# Gradient-percolation roughness of the gel edge

**Student:** In a negative-tone zirconium-oxo film the average conversion falls smoothly from the exposed side to the dark side. The gel should then end on a flat plane, where the conversion crosses the gel threshold. Where does roughness come from?

**Lecturer:** From the difference between an average and a draw. Here are the premises.

1. The film is made of grains of size $a$. Neighbouring grains are bonded with probability $p$, the local conversion, and each bond is drawn independently.
2. In a uniform film a connected cluster of unlimited extent exists for $p>p_c$ and is absent for $p<p_c$.
3. The coordinate $z$ runs perpendicular to the nominal edge, with $z=0$ where $p=p_c$ and $z>0$ towards the dark side. Near the edge
$$p(z)=p_c-gz,\qquad g>0 .$$
4. The gel is the cluster that extends through the exposed side. The developer removes every grain that isn't attached to it.

At $z>0$ a grain can still belong to the gel, if a chain of bonds happens to link it back to the exposed side. Let $\rho(z)$ be the probability that a grain at $z$ belongs to the gel. I define the front width as the root-mean-square reach of the gel beyond the threshold plane:
$$w^2=\frac{\int_0^\infty z^2\rho(z)\,dz}{\int_0^\infty \rho(z)\,dz}.$$
The integrals end at a finite distance, because $p$ reaches zero at $z=p_c/g$.

**Student:** You count only $z>0$. In three dimensions, couldn't the developer also enter pores on the exposed side?

**Lecturer:** The walls of such pores lie at $z<0$, so they don't enter $w$. The result concerns the outer fringe of the gel, and it makes no statement about pore depth.

## Two lengths, one unknown function

**Student:** Then I can finish by dimensions. The gradient $g$ is an inverse length, so $w$ is proportional to $1/g$.

**Lecturer:** That would follow if $1/g$ were the one length in the problem. The grain size $a$ is another. Dimensional analysis gives
$$w=a\,\Phi(G),\qquad G=ag,$$
where $G$ is the change of conversion across one grain. It leaves $\Phi$ open. Your proposal is $\Phi\propto 1/G$, and we need a further premise to decide whether that is right.

**Student:** Which premise?

**Lecturer:** The scaling hypothesis of percolation. Write $\delta=p-p_c$ for the offset from threshold.

5. For small $|\delta|$ and distances much larger than the grain, the connectivity of a film with grain size $a$ and offset $\delta$ is the same as that of a film with grain size $ba$ and offset $b^{1/\nu}\delta$. The gel densities of the two films differ by a constant factor $b^{-x}$. When $\delta$ varies slowly in space, the rule applies at each position.

Here $b>1$ is the coarse-graining factor, and $\nu$ will turn out to be the correlation-length exponent.

**Student:** Show me that. You can't just call it that.

**Lecturer:** Take a uniform film below threshold. Its correlation length $\xi$ sets the exponential decay of the probability that two distant grains are connected. By dimensions $\xi=a f(|\delta|)$. Coarse-graining changes the description and leaves the physical length alone, so
$$a f(|\delta|)=ba\,f\!\left(b^{1/\nu}|\delta|\right).$$
Choose $b$ so that $b^{1/\nu}|\delta|=\delta_*$, with $\delta_*$ a fixed small offset. Then $b=(\delta_*/|\delta|)^{\nu}$, and
$$\xi=A\,a\,|\delta|^{-\nu},\qquad A=\delta_*^{\nu}f(\delta_*).$$
So $\nu$ is the exponent with which the correlation length diverges.

## The gradient under coarse-graining

**Student:** Fine for a uniform film. At the edge $\delta$ passes through zero, where your $\xi$ is infinite. Doesn't that make the front infinitely wide?

**Lecturer:** A region of infinite size at $\delta=0$ isn't available, since $\delta$ changes as soon as you move. Let's apply premise 5 to the profile $\delta(z)=-gz$. The physical coordinate $z$ stays the same, and the offset is multiplied by $b^{1/\nu}$:
$$\delta'(z)=-b^{1/\nu}g\,z .$$
Hence
$$a'=ba,\qquad g'=b^{1/\nu}g,\qquad G'=a'g'=b^{1+1/\nu}G .$$

**Student:** The gel density picks up the factor $b^{-x}$. Doesn't that alter the width?

**Lecturer:** The factor doesn't depend on $z$. It multiplies the numerator and the denominator of $w^2$ equally and cancels. That is why I normalised the moment. Both descriptions therefore give the same $w$:
$$a\,\Phi(G)=ba\,\Phi\!\left(b^{1+1/\nu}G\right).$$
Now choose $b$ so that the coarse film has a fixed small gradient $G_*$ per grain:
$$b^{(1+\nu)/\nu}G=G_*\quad\Longrightarrow\quad b=\left(\frac{G_*}{G}\right)^{\nu/(1+\nu)} .$$
Substitution gives
$$\Phi(G)=\left(\frac{G_*}{G}\right)^{\nu/(1+\nu)}\Phi(G_*) .$$
All factors that contain $G_*$ form one constant, $K=G_*^{\nu/(1+\nu)}\Phi(G_*)$. The result is
$$\boxed{\,w=K\,a\,(ag)^{-\nu/(1+\nu)}\,}$$

**Student:** And my $1/g$?

**Lecturer:** Write the same result as
$$w=K\,a^{1/(1+\nu)}\left(\frac1g\right)^{\nu/(1+\nu)} .$$
The two exponents add to one, so apart from $K$ the width is a weighted geometric mean of $a$ and $1/g$. For finite $\nu$ it grows more slowly than $1/g$ when the gradient weakens.

**Student:** You assumed small offsets. How do you know the front stays near threshold?

**Lecturer:** Evaluate the offset at $z=w$:
$$gw=K\,(ag)^{1-\nu/(1+\nu)}=K\,(ag)^{1/(1+\nu)} .$$
It tends to zero as $ag\to0$. Also $w/a$ grows without limit, so the front becomes large compared with a grain. Both conditions of premise 5 are met in that limit.

## What the length means

**Student:** The algebra works, but I still don't see what stops the fringe.

**Lecturer:** Use the correlation length at the local conversion, $\xi(z)=Aa(gz)^{-\nu}$ for $z>0$. It decreases with $z$, while the distance back to the threshold plane is $z$ itself and increases. The two are equal at one distance $\ell$:
$$\ell=Aa(g\ell)^{-\nu}\quad\Longrightarrow\quad \ell^{1+\nu}=A\,a\,g^{-\nu}.$$
Taking the root,
$$\ell=A^{1/(1+\nu)}\,a\,(ag)^{-\nu/(1+\nu)} .$$
For $z<\ell$ the local correlation length exceeds the distance to the threshold plane. For $z>\ell$ it is shorter than that distance, so a link back to the plane has to span more than one correlation length. The ratio $w/\ell=K/A^{1/(1+\nu)}$ contains neither $a$ nor $g$, so both lengths obey the same power law.

## A case that can be summed

**Student:** Both arguments lean on scaling. Give me a case where you count the gel directly.

**Lecturer:** Take a single chain of grains. One missing bond cuts it, so its threshold is $p_c=1$. In a uniform chain, $n$ successive bonds are all present with probability $p^n=e^{-n\ln(1/p)}$. Therefore
$$\xi=\frac{a}{\ln(1/p)}\;\to\;\frac{a}{|\delta|}\qquad(\delta\to0^-),$$
which means $\nu=1$ and $A=1$. The formula predicts $w\propto a(ag)^{-1/2}$.

Now add the gradient. Put grain $j=1,2,\dots$ at $z=ja$, attach grain 1 to the gel, and let the bond from grain $j$ to grain $j+1$ exist with probability $1-jG$. Choose $1/G$ to be an integer, so that this probability reaches zero exactly at a bond. The gel density obeys
$$\rho_1=1,\qquad \rho_{j+1}=(1-jG)\rho_j,$$
or, rearranged,
$$jG\rho_j=\rho_j-\rho_{j+1}.$$
Multiply by $j$ and sum over all grains:
$$G\sum_j j^2\rho_j=\sum_j j(\rho_j-\rho_{j+1})=\sum_j\rho_j .$$
The last step collects the terms with the same $\rho_j$: its coefficient is $j-(j-1)=1$. With sums in place of the integrals in the definition of the width,
$$w^2=a^2\,\frac{\sum_j j^2\rho_j}{\sum_j\rho_j}=\frac{a^2}{G},\qquad w=a\,(ag)^{-1/2}.$$
The direct count gives the predicted exponent, with $K=1$ for this chain.

**Student:** So a chain gives one half. What about a film?

**Lecturer:** Insert the exponent for the dimension concerned. In two dimensions I take the percolation value $\nu=4/3$ as a premise for local random bonding:
$$-\frac{\nu}{1+\nu}=-\frac{4/3}{7/3}=-\frac47 .$$
In three dimensions I use the assumed value $\nu$ = 0.88, which gives a power of −0.47.

## Electron blur

**Student:** Now the blur. It averages the exposure over neighbouring places, so I'd expect it to smooth the edge.

**Lecturer:** It smooths the mean conversion, and that lowers $g$. Let me state how it enters.

6. Before blur, the dose across a periodic pattern of pitch $P$ is $\bar D[1-m\sin(kz)]$, with $k=2\pi/P$ and modulation $m$.
7. Electron blur convolves this dose with a normalised Gaussian of standard deviation $\sigma$ along $z$. After blur, the bonds are still drawn independently at the local conversion.
8. The number of effective events at a bond is Poisson distributed with mean $D/D_0$, where $D_0$ is a constant. One event or more forms the bond.

The Gaussian average of the sine is
$$\int_{-\infty}^{\infty}\frac{e^{-u^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma}\sin[k(z-u)]\,du=e^{-k^2\sigma^2/2}\sin(kz).$$
To see this, expand the sine of the difference. The term odd in $u$ vanishes, and the Gaussian average of $\cos(ku)$ is $e^{-k^2\sigma^2/2}$. Blur thus replaces $m$ by
$$M=m\,e^{-2\pi^2\sigma^2/P^2}$$
and leaves the dose at $z=0$ equal to $\bar D$.

**Student:** That's a dose gradient. You need a conversion gradient.

**Lecturer:** The Poisson probability of no event is $e^{-D/D_0}$, so $p=1-e^{-D/D_0}$. I set the mean dose so that the threshold lies at $z=0$:
$$\frac{\bar D}{D_0}=\ln\frac{1}{1-p_c}.$$
Differentiate $p$ and evaluate at $z=0$, where $e^{-D/D_0}=1-p_c$ and $dD/dz=-\bar D kM$:
$$g=-\left.\frac{dp}{dz}\right|_0=(1-p_c)\ln\!\left(\frac1{1-p_c}\right)\frac{2\pi m}{P}\,e^{-2\pi^2\sigma^2/P^2}.$$
Let $w_0$ be the width for $\sigma=0$. With $a$, $p_c$, $m$, $P$ and $K$ unchanged,
$$\frac{w}{w_0}=\exp\!\left(\frac{\nu}{1+\nu}\,\frac{2\pi^2\sigma^2}{P^2}\right).$$
The ratio exceeds one for every $\sigma>0$. Under these premises blur widens the percolation front.

**Student:** What if one electron cascade forms several neighbouring bonds together?

**Lecturer:** Then the bonds are no longer independent draws, and premise 7 fails. This derivation covers blur that acts through the mean conversion.

## Numerical illustration

**Student:** Put numbers on it for the zirconium-oxo film.

**Lecturer:** I'll use a model film. The pattern has a pitch of 60 nm and a modulation of 0.8, and the film is 30 nm thick. The assumed model parameters are a grain size of 1 nm, a threshold $p_c$ = 0.25, a blur $\sigma$ = 5 nm and an amplitude $K$ = 1. The exponent is the assumed three-dimensional one from above.

First the gradient. The conversion factor $(1-p_c)\ln[1/(1-p_c)]$ is 0.216, and blur multiplies the modulation by 0.872. The widths then follow from the boxed formula:

| Case | $g$ (nm⁻¹) | $ag$ | Front width (nm) |
|---|---:|---:|---:|
| No blur | 0.0181 | 0.0181 | 6.54 |
| With blur | 0.0158 | 0.0158 | 6.98 |

**Student:** Is the profile still straight over such a width? And is the film thick enough to count as three-dimensional?

**Lecturer:** At $z=w$ the full blurred profile gives a conversion of 0.143, and the straight line gives 0.140. The difference is 2.3 percent of the drop $gw$. The blurred front width is also smaller than the film thickness, which is the condition I adopt for using the three-dimensional exponent. It is smaller than the quarter pitch of 15 nm as well, so the fringe ends, on this measure, before the dose minimum.

**Student:** So what did the blur do?

**Lecturer:** It lowered the conversion gradient by 12.8 percent and raised the front width by 6.63 percent. In this model film the gel edge has a front width of 6.98 nm.

How does the front width respond if the blur is weaker or stronger than that? The plot shows $w$ from the boxed formula against $\sigma$ for pitches of 60 nm and 80 nm, with $a$, $p_c$, $m$, $K$ and $\nu$ kept at the values of the model film. Both curves start flat and then steepen, and the shorter pitch has the narrower front over this range but widens faster, so the gap between them shrinks.

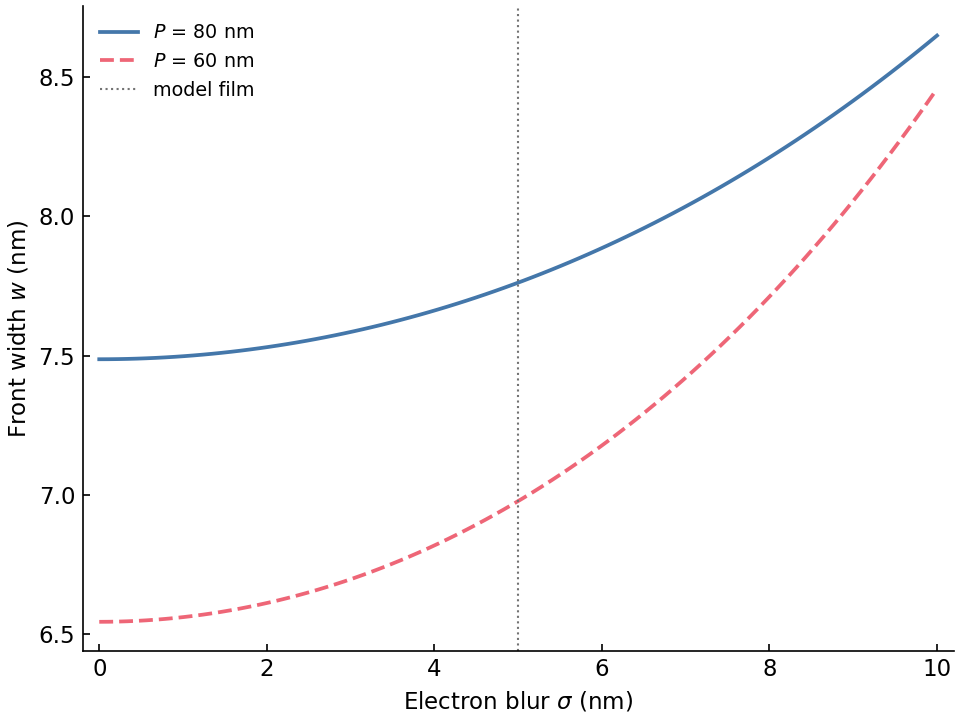

